# Where is the lowest Π term negligible?

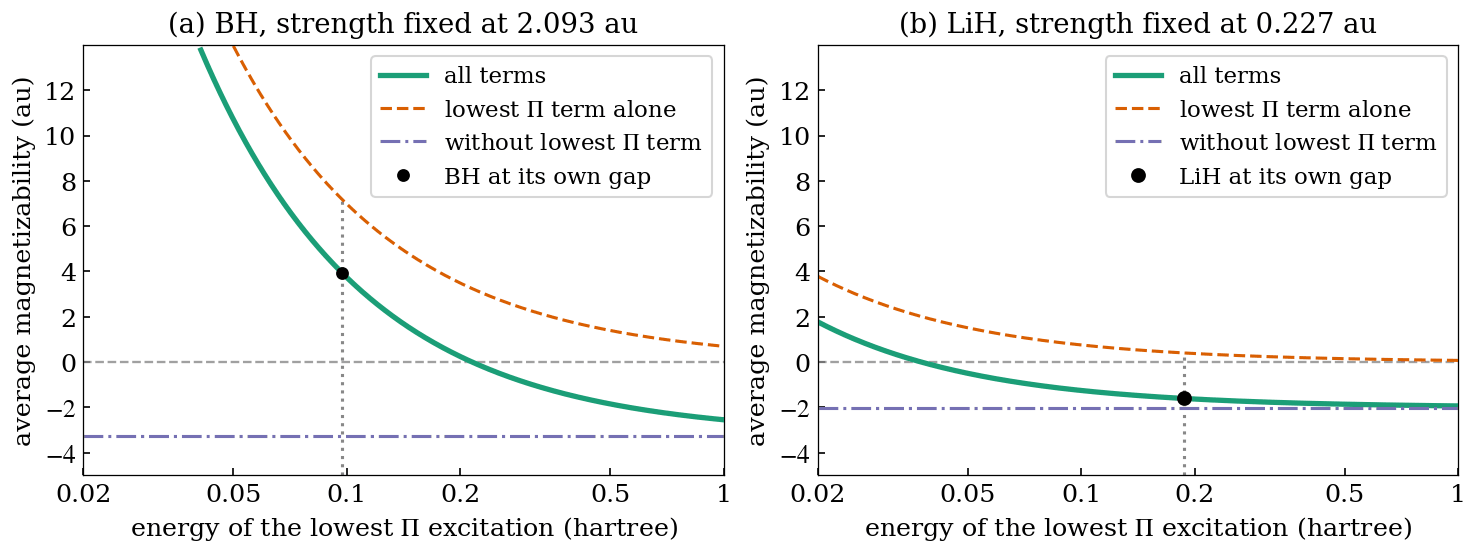

The curves come from Hartree–Fock linear response at fixed nuclei, with the gauge origin at the centroid of the electrons. Only the energy $\omega$ of the lowest Π excitation is varied; its strength and the remainder (Langevin plus all other Van Vleck terms) stay fixed.

Call the lowest Π term negligible when it is less than a tenth of the remainder in magnitude. Where in the plotted range does this hold?

**A.** In both molecules, wherever the average is negative  
**B.** In LiH from its own gap upward; in BH nowhere  
**C.** In LiH above about 0.4 hartree; in BH nowhere  
**D.** Nowhere in either molecule

## Answer: C

The term falls as $1/\omega$ and equals the remainder in magnitude at $\omega_c$, where the teal curve crosses zero. Hence

$$\frac{\text{lowest Π term}}{|\text{remainder}|}=\frac{\omega_c}{\omega}.$$

The term becomes negligible at ten times the crossing energy. Read the two crossings: tenfold, LiH's lies inside the axis and BH's beyond its right edge.

**A** fails because a negative average only means that the term is smaller than the remainder. Just right of the crossing, the two nearly cancel.

**B** fails at the black marker in panel (b). The gap between the teal and dash-dotted lines there is still about a fifth of the remainder. BH would need a gap near 1 hartree to make its term that unimportant.

**D** fails at the right edge of panel (b), where the dashed curve has sunk to about 4% of the remainder.

At its actual gap, BH has a term more than twice its remainder. These ratios belong to the chosen origin, since moving it redistributes strength between term and remainder. Correlation lowers BH's total average by roughly 40% but leaves it positive.